PRESTON COEFFICIENT FROM ARCHARD'S WEAR LAW

Claim

A film worn according to Archard's law loses thickness at the rate

RR = k_p P V, with k_p = K/H.

RR counts the thickness of the material that is worn away. The coefficient k_p does not contain the nominal contact area. If the worn material is a layer grown from copper and its thickness is steady, the copper itself recedes at RR/Z, where Z is the volume of layer formed per unit volume of copper consumed.

1. Symbols and premises

A: nominal contact area, the flat area of film facing the pad
F: normal load on A, carried wholly by solid contacts
P = F/A: nominal pressure
s: sliding path length of a film point relative to the pad
V = ds/dt: relative sliding speed
H: hardness of the material being worn, in units of pressure
W: worn volume
h: worn thickness, RR = dh/dt

Premise 1 (Archard's law). At constant load,

W = K F s/H.

K is a dimensionless constant. All geometric and probability factors are inside K, so no separate factor 1/3 is written.

Premise 2. K and H do not depend on pressure, speed, position or time. The direction of sliding does not matter, only the path length.

Premise 3. The law holds for every increment of path and for every patch of film. A patch is small compared with the film, yet contains enough contacts for its load per area to be a defined pressure p.

Premise 4. The film is flat and stays in contact with the pad everywhere. Wear takes place within a surface layer of hardness H.

2. From worn volume to removal rate

Take a patch of area δA under local pressure p. Its load is p δA. While it slides by ds, Premises 1 and 3 give the worn volume

dW = K (p δA) ds/H.

The patch is flat, so this volume is a slab of area δA and thickness dh:

dW = δA dh.

Equate the two expressions and divide by δA:

dh = (K/H) p ds.

The patch area has cancelled. Divide by dt and use ds/dt = V:

dh/dt = (K/H) p V.

For uniform pressure, p = F/A = P. Hence

RR = k_p P V, k_p = K/H.

Units: K is a pure number and H is a pressure, so k_p has the unit Pa⁻¹. P V then multiplies it to give a speed.

If pressure and speed vary in time, integration gives

h = k_p ∫ P V dt.

Example: P rises linearly from 0 to P₁ during a time τ at constant V. The integral of P is P₁τ/2, so h = k_p P₁ V τ/2.

3. What independence of area means

Write the result in terms of load:

RR = K F V/(H A).

Two cases follow.

- Fixed pressure P and speed V: F grows in proportion to A, and RR is unchanged.
- Fixed load F and speed V: RR is proportional to 1/A. Doubling the area halves the rate, because it halves P.

In both cases k_p = K/H is the same.

For uneven pressure at uniform speed, average the local rate over the film:

⟨dh/dt⟩ = (1/A) ∫ k_p p V dA = k_p V (1/A) ∫ p dA = k_p V F/A.

The last step uses force balance, ∫ p dA = F. The mean rate therefore obeys the same law with P = F/A, while the local rate follows the local p.

Example: on a disc of radius a let p = p₀ + p₁r²/a². Since the mean of r²/a² over the disc is 1/2, the mean removal rate is k_p V (p₀ + p₁/2).

4. A motion with the same V at every point

Let pad and wafer turn in the same sense with the same angular velocity Ω about parallel axes. The axes are fixed, a distance b apart. Put the origin on the pad axis and the wafer centre at (b, 0).

A film point at radius ρ from the wafer centre has the coordinates

x = b + ρ cos(Ωt + φ), y = ρ sin(Ωt + φ).

Its velocity is

(−Ωρ sin(Ωt + φ), Ωρ cos(Ωt + φ)) = (−Ωy, Ω(x − b)).

The pad material beneath it has the velocity (−Ωy, Ωx). Subtract:

film velocity − pad velocity = (0, −Ωb).

Its magnitude is

V = Ωb.

Neither ρ nor φ appears. Every film point has the same sliding speed, and wafers of different radius have the same V at the same Ω and b.

5. Copper lost through the oxidised layer

Let the copper have thickness y and the oxidised layer thickness δ. Oxidation consumes copper at the rate G:

dy/dt = −G.

The layer covers the same area as the copper it replaces, so the volume ratio Z is also a thickness ratio. Oxidation adds ZG to the layer per unit time, and wear removes RR:

dδ/dt = ZG − RR.

Here copper leaves the film solely as worn layer material. In the steady state dδ/dt = 0, so

G = RR/Z = K P V/(Z H).

The total thickness y + δ then falls at the same rate G, since δ is constant. The coefficient for copper thickness is thus k_p/Z, and that for layer thickness is k_p.

Does a steady layer exist? Take the model growth law

G(δ) = g₀ exp(−δ/ℓ),

with constants g₀ and ℓ. Setting Z G(δ) = RR gives

δ* = ℓ ln(Z g₀/RR).

This thickness is positive if RR < Z g₀. Because G falls as δ rises, dδ/dt is positive below δ* and negative above it. The layer therefore approaches δ*. For a small deviation ε = δ − δ*, linearisation gives

dε/dt = −(Z g₀/ℓ) exp(−δ*/ℓ) ε = −(RR/ℓ) ε.

If RR > Z g₀, then dδ/dt ≤ Z g₀ − RR < 0 for every δ ≥ 0. The layer is worn through in a finite time and Premise 4 fails. Within this growth model, the steady law for copper thus requires

P V < Z g₀ H/K.

6. Numerical illustration: copper at 14 kPa

Conditions. The nominal pressure is 14 kPa. Pad and wafer both make 1 revolution per second, with their axes 0.2 m apart. The copper is initially 800 nm thick and carries its steady oxidised layer from the start.

Assumed model parameters:

K = 5 × 10⁻⁴
H = 1 GPa for the oxidised layer
Z = 1.6
g₀ = 20 nm/s
ℓ = 2 nm

The results below are those of this model.

Sliding speed:
V = Ωb = 2π × 1 s⁻¹ × 0.2 m = 1.26 m/s.

Preston coefficient:
k_p = K/H = 5.00 × 10⁻¹³ Pa⁻¹.

Removal rate of layer material:
RR = k_p P V = 8.80 nm/s.

Recession rate of copper:
RR/Z = 5.50 nm/s.

Copper lost in 60 s:
330 nm, which leaves 470 nm.

Steady layer thickness:
δ* = ℓ ln(Z g₀/RR) = 2.58 nm.

At this speed the steady layer requires P < Z g₀ H/(K V) = 50.9 kPa, which the chosen pressure satisfies.

The plot below compares the growth rate ZG(δ) of the layer with its wear rate RR at two pressures, for V = 1.26 m/s and the model parameters above. At 14 kPa the curves cross at δ*, with growth faster than wear in thinner layers and slower in thicker ones, so the layer returns to δ*. At 60 kPa wear exceeds growth at every thickness and no steady layer exists.

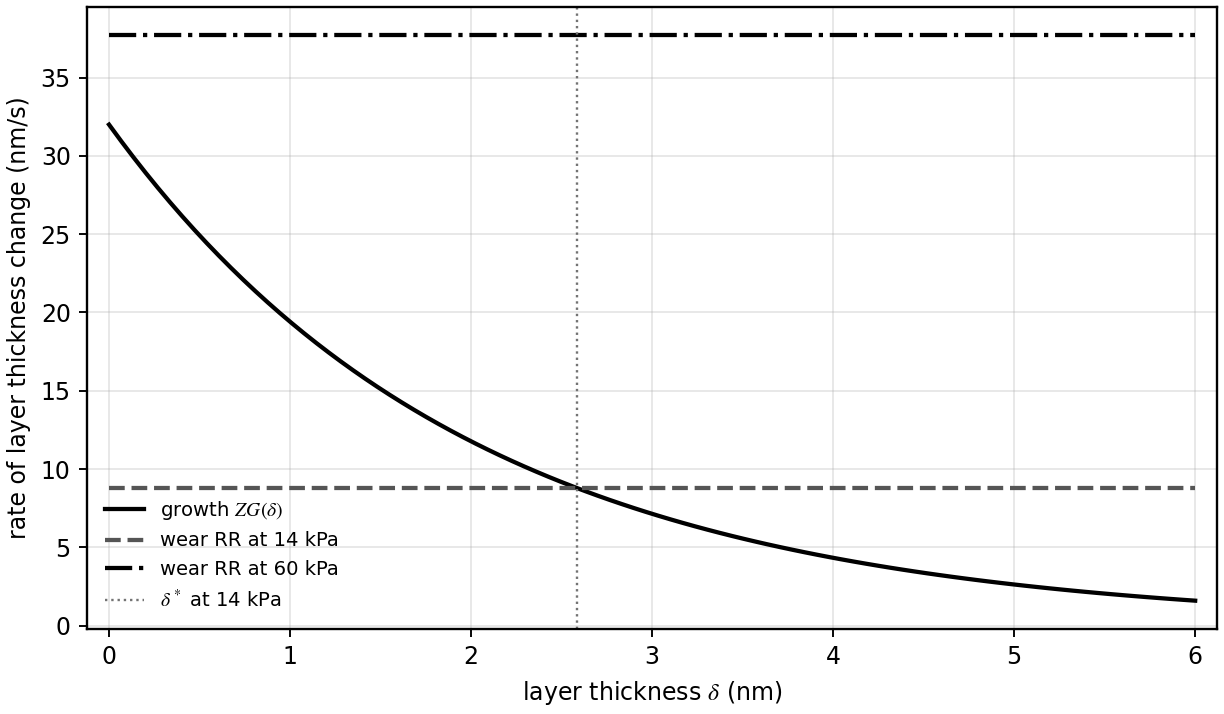

Check of the area dependence, starting from load and worn volume for two wafer radii:

Radius 100 mm: F = 440 N, dW/dt = 0.276 mm³/s, (dW/dt)/A = 8.80 nm/s.

Radius 150 mm: F = 990 N, dW/dt = 0.622 mm³/s, (dW/dt)/A = 8.80 nm/s.

Load and worn volume per second both grow with the area. Their common factor A cancels in the thickness rate, so both wafers lose layer material at the same RR and copper at the same RR/Z.